\section*{Minimum wordline swing of a fully depleted pillar array}

A DRAM access transistor needs a high wordline level $V_{PP}$ to write its cell and a low level $V_{NN}$ to keep the charge there. Both levels are tied to the threshold of the transistor. The derivation below finds the smallest difference $V_{PP}-V_{NN}$ that satisfies both tasks and shows that the nominal threshold drops out of it.

\subsection*{Conventions and premises}

The transistor is an n-channel device. All voltages are measured from the low bitline level, which is set to 0. The high bitline level is $V_B$, and a stored one means a storage node at $V_B$. The node has capacitance $C_s$. The thermal voltage is $U_T=k_BT/q$, with $q$ the elementary charge.

\begin{enumerate}
\item The pillar is fully depleted and holds no stored holes, so its fixed charge $Q_f$ per gate area is constant.
\item The channel potential $\psi$ couples to the gate through a capacitance $C_g$ and to a reference electrode at constant potential $V_R$ through $C_r$, both per gate area. Capacitive coupling from source and drain is left out.
\item Up to threshold, the electron charge is left out of the electrostatics, $\psi$ is uniform along the channel, and electrons obey Boltzmann statistics and move by diffusion.
\item Above threshold, $\psi$ follows the local channel voltage $s$ at a fixed distance, $\psi=s+\psi_T$. Current flows by drift with constant mobility.
\item The storage node leaks through the subthreshold channel alone.
\item Writing and retention see the same threshold, temperature and $V_R$. This premise is relaxed near the end for the threshold.
\end{enumerate}

The threshold $V_{T0}$ is the gate voltage at which a transistor with its source at 0 and a saturated drain carries the criterion current $I_T$. The value of $\psi$ at that point is $\psi_T$.

\subsection*{One charge equation for both tasks}

Let $\Phi$ be the work-function offset of the gate, in volts. Gauss's law gives the magnitude of the electron charge per gate area:
\begin{equation}
Q_i=C_g(V_G-\Phi-\psi)+C_r(V_R-\psi)+Q_f .
\label{gauss}
\end{equation}
At $V_G=V_{T0}$ and source voltage 0, premise 3 sets $Q_i=0$ with $\psi=\psi_T$:
\begin{equation}
0=C_g(V_{T0}-\Phi-\psi_T)+C_r(V_R-\psi_T)+Q_f .
\label{threshold}
\end{equation}
Subtracting \eqref{threshold} from \eqref{gauss} removes $\Phi$, $V_R$ and $Q_f$:
\begin{equation}
Q_i=C_g\left[V_G-V_{T0}-n(\psi-\psi_T)\right],\qquad n=1+\frac{C_r}{C_g}.
\label{master}
\end{equation}
The body factor $n$ is near 1 when the reference electrode couples weakly compared with the gate. A change of gate work function moves $V_{T0}$ by the same amount as $\Phi$ and leaves $n$ and $\psi_T$ unchanged. The gate voltage therefore enters through the difference $V_G-V_{T0}$.

\subsection*{The write condition}

Writing a one is a charging process. The bitline stands at $V_B$, and the storage node rises from 0 towards it. The node voltage $v$ is the lower of the two, so the node is the source.

Inserting $\psi=s+\psi_T$ into \eqref{master} gives the charge at channel voltage $s$:
\begin{equation}
Q_i(s)=C_g\,(V_{PP}-V_{T0}-ns).
\end{equation}
It is smallest at $s=V_B$. Define the gate overdrive that remains there,
\begin{equation}
V_a=V_{PP}-V_{T0}-nV_B ,
\label{va}
\end{equation}
and take $V_a>0$, so that the whole channel is above threshold. With mobility $\mu$, channel width $W$, length $L$ and $\beta=\mu C_gW/L$, the drift current is
\begin{equation}
I=\beta\int_v^{V_B}(V_{PP}-V_{T0}-ns)\,ds .
\end{equation}
Write $u=V_B-v$ for the voltage still missing. Since $V_{PP}-V_{T0}-ns=V_a+n(V_B-s)$, the integral is
\begin{equation}
I=\beta\left(V_a u+\frac{n u^2}{2}\right).
\label{iwrite}
\end{equation}
The current charges the node, so $C_s\,du/dt=-I$. The time to go from $u=V_B$ to an accepted residue $u_r$ is
\begin{equation}
t_w=\frac{C_s}{\beta}\int_{u_r}^{V_B}\frac{du}{V_au+nu^2/2}.
\label{twint}
\end{equation}
The partial fractions
\begin{equation}
\frac{1}{u(V_a+nu/2)}=\frac{1}{V_a}\left(\frac1u-\frac{n/2}{V_a+nu/2}\right)
\end{equation}
then yield
\begin{equation}
t_w=\frac{C_s}{\beta V_a}\ln\frac{V_B\,(V_a+nu_r/2)}{u_r\,(V_a+nV_B/2)} .
\label{tw}
\end{equation}

The integrand in \eqref{twint} falls at every $u$ when $V_a$ grows, so $t_w$ is a decreasing function of $V_a$. It tends to 0 for large $V_a$. For $V_a\to0$ it tends to
\begin{equation}
t_0=\frac{2C_s}{n\beta}\left(\frac1{u_r}-\frac1{V_B}\right).
\label{tzero}
\end{equation}
A permitted write time below $t_0$ therefore corresponds to one positive overdrive $V_{ov}$, and the write is fast enough when $V_a\ge V_{ov}$. The threshold does not appear in \eqref{tw}, so $V_{ov}$ does not depend on it. With \eqref{va}, the write condition is
\begin{equation}
V_{PP}\ge V_{T0}+nV_B+V_{ov}.
\label{write}
\end{equation}

Writing a zero sets no stricter condition. The bitline is then at 0, and a node at distance $u$ from its target discharges with
\begin{equation}
I_0=\beta\int_0^u(V_{PP}-V_{T0}-ns)\,ds
=\beta\left(V_au+\frac{nu^2}{2}\right)+\beta nu(V_B-u).
\label{izero}
\end{equation}
The last term is not negative for $0\le u\le V_B$. At equal distance from the target, the zero is written at least as fast as the one.

\subsection*{The retention condition}

With the wordline at $V_{NN}\le V_{T0}$, premise 3 sets $Q_i=0$ in \eqref{master}:
\begin{equation}
\psi-\psi_T=\frac{V_{NN}-V_{T0}}{n}.
\label{psioff}
\end{equation}
The electron density at a channel end is proportional to $\exp[(\psi-V)/U_T]$, where $V$ is the voltage of the adjacent terminal. Diffusion through a uniform channel is proportional to the difference of the two end densities. The definition of $I_T$ fixes the prefactor, so for source voltage $V_S$ and drain voltage $V_D$
\begin{equation}
I=I_T\left[e^{(\psi-\psi_T-V_S)/U_T}-e^{(\psi-\psi_T-V_D)/U_T}\right].
\label{diff}
\end{equation}

For a stored one, the node is the drain and the bitline is the source. The first term of \eqref{diff} is largest when the bitline is at its lowest level, 0. The second term depends on the node voltage alone. The worst case is thus a bitline held at 0 for the whole retention time. Equations \eqref{psioff} and \eqref{diff} then give
\begin{equation}
I=I_{\mathrm{off}}\left(1-e^{-v/U_T}\right),\qquad
I_{\mathrm{off}}=I_T\,10^{(V_{NN}-V_{T0})/S},
\label{ioff}
\end{equation}
with the swing per decade
\begin{equation}
S=nU_T\ln10 .
\label{swing}
\end{equation}

Let $\Delta V_r<V_B$ be the permitted loss of node voltage during the retention time $t_{ret}$. While the loss stays within this limit, $v\ge V_B-\Delta V_r$, and the exponential in \eqref{ioff} is at most $\exp[-(V_B-\Delta V_r)/U_T]$. The retention criterion used here counts the leakage at its saturated value $I_{\mathrm{off}}$, which is an upper bound on the current. The lost charge must not exceed the budget:
\begin{equation}
I_{\mathrm{off}}\,t_{ret}\le C_s\,\Delta V_r .
\label{budget}
\end{equation}
Inserting $I_{\mathrm{off}}$ and taking the logarithm to base ten gives
\begin{equation}
\frac{V_{NN}-V_{T0}}{S}\le-\log_{10}\frac{I_Tt_{ret}}{C_s\Delta V_r}.
\end{equation}
Multiplication by the positive $S$ yields the retention condition
\begin{equation}
V_{NN}\le V_{T0}-D,\qquad D=S\log_{10}\frac{I_Tt_{ret}}{C_s\Delta V_r}.
\label{retain}
\end{equation}
The off level lies at or below threshold, as assumed, when $I_Tt_{ret}\ge C_s\Delta V_r$. This inequality is a premise of the result.

A stored zero is covered by the same condition. If the bitline is at $V_B$, the node is the source, and its rising voltage lowers the first term of \eqref{diff}. The current stays at or below $I_{\mathrm{off}}$, so the node rises by no more than $\Delta V_r$.

\subsection*{The minimum swing}

Subtracting the upper bound on $V_{NN}$ in \eqref{retain} from the lower bound on $V_{PP}$ in \eqref{write} cancels $V_{T0}$:
\begin{equation}
V_{PP}-V_{NN}\ge W_{\min}=nV_B+V_{ov}+S\log_{10}\frac{I_Tt_{ret}}{C_s\Delta V_r}.
\label{result}
\end{equation}

This bound can be reached. For any $V_{T0}$, the levels $V_{NN}=V_{T0}-D$ and $V_{PP}=V_{T0}+nV_B+V_{ov}$ meet both conditions with equality, and their difference is $W_{\min}$.

The same two conditions can be read as a window for the threshold at given wordline levels:
\begin{equation}
V_{NN}+D\le V_{T0}\le V_{PP}-nV_B-V_{ov}.
\label{window}
\end{equation}
Its width is $(V_{PP}-V_{NN})-W_{\min}$. If both wordline levels are lowered by $\delta$, both edges of the window move down by $\delta$ and its width stays the same. A negative off level thus permits a lower threshold and a lower $V_{PP}$, but it does not reduce the required swing.

Substituting \eqref{swing} into \eqref{result} shows the role of the body factor:
\begin{equation}
W_{\min}=n\left[V_B+U_T\ln\frac{I_Tt_{ret}}{C_s\Delta V_r}\right]+V_{ov}.
\label{nform}
\end{equation}
At fixed $V_{ov}$, a body factor closer to 1 lowers both the write term and the retention term.

\subsection*{What does not cancel: threshold differences}

Cells on common wordline levels may have different thresholds, and the threshold may differ between the two operations. Let $V_T^{+}$ be the highest threshold during writing and $V_T^{-}$ the lowest during retention, with the other parameters common to all cells. Condition \eqref{write} must hold for $V_T^{+}$ and condition \eqref{retain} for $V_T^{-}$. Their difference is
\begin{equation}
V_{PP}-V_{NN}\ge W_{\min}+\left(V_T^{+}-V_T^{-}\right).
\label{spread}
\end{equation}
A common shift of all thresholds cancels, while their spread adds to the swing in full.

\subsection*{How to use the free choice of threshold}

The nominal threshold decides how the swing is divided between two gate stresses. With the wordline high and a terminal at 0, the gate-to-terminal voltage is $V_{PP}$. With the wordline low and a terminal at $V_B$, the terminal-to-gate voltage is $V_B-V_{NN}$. At minimum swing, their sum is $W_{\min}+V_B$ for every threshold. The larger of the two is smallest when they are equal, which requires
\begin{equation}
V_{T0}=\frac{D-V_{ov}-(n-1)V_B}{2}.
\label{balance}
\end{equation}
Each stress is then $(W_{\min}+V_B)/2$.

\subsection*{Numerical illustration}

Consider a model array of fully depleted pillars at 358 K with $V_B=$ 1.0 V, $V_{ov}=$ 0.3 V, $t_{ret}=$ 64 ms and $\Delta V_r=$ 0.1 V. The assumed model parameters are $C_r/C_g=$ 0.05, $C_s=$ 8 fF and $I_T=$ 40 nA. The results belong to this model.

\textbf{Body factor and swing per decade.} The capacitance ratio gives $n=$ 1.05. With $U_T=$ 30.9 mV, equation \eqref{swing} gives $S=$ 74.6 mV per decade.

\textbf{Retention term.} The permitted leakage is $C_s\Delta V_r/t_{ret}=$ 1.25 × 10⁻¹⁴ A. The criterion current lies 6.51 decades above it, so $D=$ 0.485 V. The exponential dropped from \eqref{ioff} is at most 2.1 × 10⁻¹³.

\textbf{Minimum swing.} The write terms are $nV_B=$ 1.050 V and $V_{ov}=$ 0.3 V. Equation \eqref{result} gives
\begin{center}
$W_{\min}=$ 1.835 V.
\end{center}
By \eqref{nform}, the departure of $n$ from 1 accounts for 0.073 V of this value at fixed $V_{ov}$.

\textbf{Three thresholds.} The table applies the limiting levels to three assumed thresholds.

\begin{center}
\begin{tabular}{cccc}
\hline
$V_{T0}$ (V) & $V_{NN}$ (V) & $V_{PP}$ (V) & $V_{PP}-V_{NN}$ (V)\\
\hline
0.2 & -0.285 & 1.550 & 1.835\\
0.4 & -0.085 & 1.750 & 1.835\\
0.6 & 0.115 & 1.950 & 1.835\\
\hline
\end{tabular}
\end{center}

The two lower thresholds need a negative off level, and the highest one permits a positive off level. The swing is the same in all three rows. An off level of 0 at minimum swing requires $V_{T0}=D$, that is 0.485 V.

The wordline voltage is plotted against the threshold $V_{T0}$ for the two limiting levels and for their difference, with $n=$ 1.05, $V_B=$ 1.0 V, $V_{ov}=$ 0.3 V and $D=$ 0.485 V held fixed. Both levels rise in parallel with the threshold, so the swing stays at 1.835 V. At $V_{T0}=D$ the off level passes through 0, and $V_{PP}$ alone equals the swing.

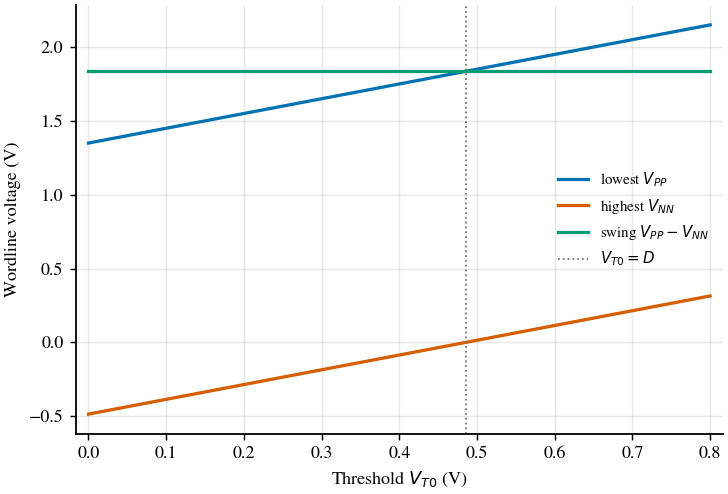

\textbf{Write time.} For an assumed $\beta=$ 0.02 mA/V$^2$ and a residue $u_r=$ 0.02 V, equation \eqref{tw} gives a write time of 3.91 ns at the chosen overdrive. This is below the limit $t_0=$ 37.3 ns from \eqref{tzero}, as a positive $V_{ov}$ demands.

\textbf{Balanced stress.} Equation \eqref{balance} gives $V_{T0}=$ 0.068 V, and each gate stress is then 1.418 V.

\textbf{Spread.} An assumed difference $V_T^{+}-V_T^{-}=$ 0.1 V raises the required swing to 1.935 V by \eqref{spread}, whatever the nominal threshold.